Finding the index and numerical aperture from focal depths in a sapphire wafer

Problem

A laser at 1030 nm is focused from air into a flat sapphire wafer 150 µm thick for internal-modification dicing. The wafer is modelled as isotropic, with one refractive index n > 1 at this wavelength. The objective is free of aberration in air, its axis is normal to the surface, and its numerical aperture is NA. The stage reading x increases as the objective moves toward the wafer. The reading x₀ at which the focus lies on the surface is unknown.

Two focal depths are recorded at each stage reading. A narrow central iris selects rays that are modelled as paraxial; their depth is p. A thin ring at the edge of the pupil selects the marginal rays; their depth is q. Both depths are measured from the wafer surface and identified with the points where the rays cross the axis. The following values were made for this exercise and rounded to a tenth of a micrometre.

x (µm) | p (µm) | q (µm)
20.0 | 30.0 | 34.7
30.0 | 47.0 | 55.7
40.0 | 64.8 | 76.2
50.0 | 82.5 | 96.4
60.0 | 99.6 | 117.3

Each depth has an independent, zero-mean error with standard deviation σ = 0.3 µm, rounding included. The stage readings have no random error.

Find n, NA and x₀ with their standard errors. Then find the longitudinal focal spread when the paraxial focus lies 80 µm deep.

Step 1. From ray angles to two straight lines

Let d = x − x₀ be the travel beyond surface focus. Without the wafer, all rays would meet at a distance d below the surface plane. A ray at angle θ to the axis therefore enters the wafer at radius r = d tan θ. Inside, its angle θ′ obeys Snell's law, sin θ = n sin θ′, and it crosses the axis at depth

z = r / tan θ′ = d tan θ / tan θ′.

With u = sin θ this becomes

z = d √[(n² − u²)/(1 − u²)].

For u → 0 the depth is n d. At the edge of the pupil u = NA, so the two data sets follow

p = n (x − x₀)
q = M (x − x₀), with M = √[(n² − NA²)/(1 − NA²)].

The derivative of z with respect to u is

dz/du = d u (n² − 1) / [(1 − u²)^(3/2) √(n² − u²)].

It is positive for n > 1, d > 0 and 0 < u < 1. The paraxial and marginal foci are therefore the two ends of the focal interval, and the uncorrected longitudinal spread is q − p = (M − n) d.

Step 2. Fit the slopes

Each line is fitted by least squares with its own free intercept. The two fits then give separate values of x₀, whose agreement tests the model. With x̄ the mean reading and S = Σ(xᵢ − x̄)², the slopes are

n = Σ(xᵢ − x̄)pᵢ / S
M = Σ(xᵢ − x̄)qᵢ / S.

The data give n = 1.747 and M = 2.059.

An error δpᵢ changes the first slope by (xᵢ − x̄)δpᵢ/S. Adding the variances of the independent errors gives σ²/S. The second slope has the same variance, so both have the standard error

σₛ = σ/√S = 0.0095.

Step 3. Check the surface position

A fitted line passes through the mean point, so its zero lies at x₀ = x̄ − p̄/n for the paraxial data and x₀ = x̄ − q̄/M for the marginal data. To first order, the error of the paraxial zero is

δx₀ = −δp̄/n + p̄ δn/n².

The errors of the mean and the slope are uncorrelated because Σ(xᵢ − x̄) = 0. With five readings and p̄/n = x̄ − x₀, the standard error is

σ(x₀) = (σ/n) √[1/5 + (x̄ − x₀)²/S].

For the marginal line, M replaces n. The results are

paraxial: x₀ = 2.92 ± 0.22 µm
marginal: x₀ = 3.06 ± 0.18 µm.

They differ by 0.14 µm, less than the standard error of their difference, 0.28 µm. The residuals of both lines, pooled with 10 − 4 = 6 degrees of freedom, have a standard deviation of 0.25 µm, which is below the stated σ. Both checks are consistent with two straight lines that share one zero.

The plot below shows the recorded depths p and q against the stage reading, with the two fitted lines extended back to the wafer surface. The lines reach zero depth at nearly the same reading, and the gap between them, which is the focal spread, widens as the focus moves deeper.

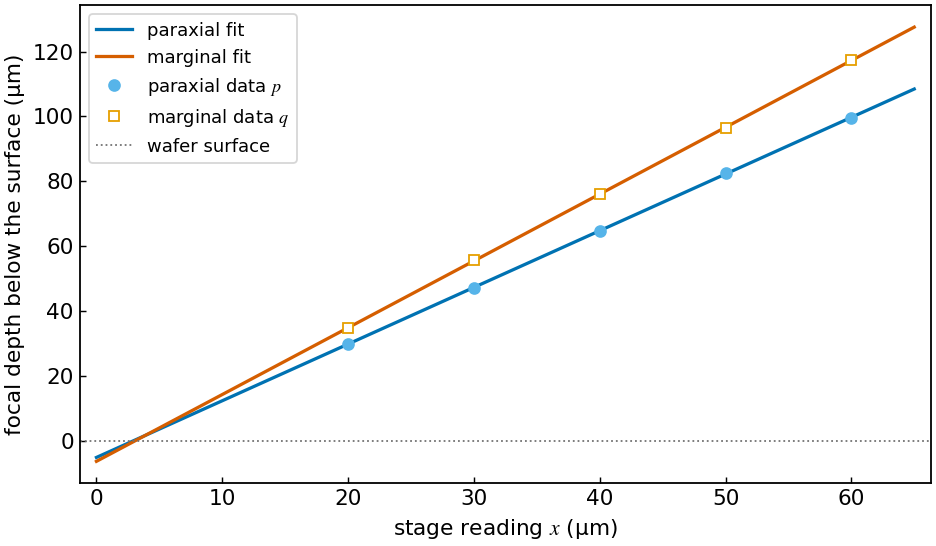

Step 4. Recover the numerical aperture

Squaring the expression for M and collecting the terms in NA² gives

M² − n² = NA² (M² − 1)
NA = √[(M² − n²)/(M² − 1)].

The fitted slopes give NA = 0.605.

Step 5. Carry the random errors through

Differentiating NA² = 1 − (n² − 1)/(M² − 1), and using (n² − 1)/(M² − 1) = 1 − NA², gives

δNA = −a δn + b δM
a = n / [NA (M² − 1)]
b = M (1 − NA²) / [NA (M² − 1)].

Here a = 0.891 and b = 0.665, so the paraxial slope contributes the larger part of the error. The two slopes come from separate data, so their errors are independent and

σ(NA) = σₛ √(a² + b²) = 0.011.

The inferred n and NA are not independent, because δn enters both. Their correlation coefficient is −a/√(a² + b²) = -0.80. An index read too high goes with an aperture read too low.

Since M² − 1 = (n² − 1)/(1 − NA²), the first coefficient can also be written

a = n (1 − NA²) / [NA (n² − 1)].

At fixed n it grows as 1/NA when NA → 0. The same slope error then produces a larger error in the aperture.

Step 6. Separate a scale error from random errors

Suppose that all depths are read too large by the same small fraction ε. Then δn = nε and δM = Mε. Inserting these in the formula for δNA, with M²(1 − NA²) = n² − NA², gives

δNA/NA = −ε/(M² − 1).

For an assumed ε of 1 percent, the inferred n rises by 0.017, while the inferred NA falls by 0.0019. Repeating the readings with the same depth scale does not remove either shift.

Step 7. Predict the focal spread

For a paraxial focus at depth P, the travel is d = P/n and the spread is

Δ = (M − n)d = P (M/n − 1).

This needs no value of x₀, and a common scale error in the fitted depths cancels in M/n. With P taken as exact, the random slope errors give

δΔ = P (δM/n − M δn/n²)
σ(Δ) = (P σₛ/n) √[1 + (M/n)²].

At P = 80 µm the spread is 14.3 ± 0.7 µm. The paraxial line gives the stage reading for this depth as x = x̄ + (P − p̄)/n = 48.7 µm. The marginal rays then cross the axis at a depth of 94.3 µm, still inside the wafer.

Answer

n = 1.747 ± 0.009
NA = 0.605 ± 0.011
x₀ = 2.92 ± 0.22 µm from the paraxial line
Δ = 14.3 ± 0.7 µm at a paraxial depth of 80 µm

The ranges are one standard error and contain the random depth errors, carried through to first order. The values belong to the model wafer and the data made for this exercise.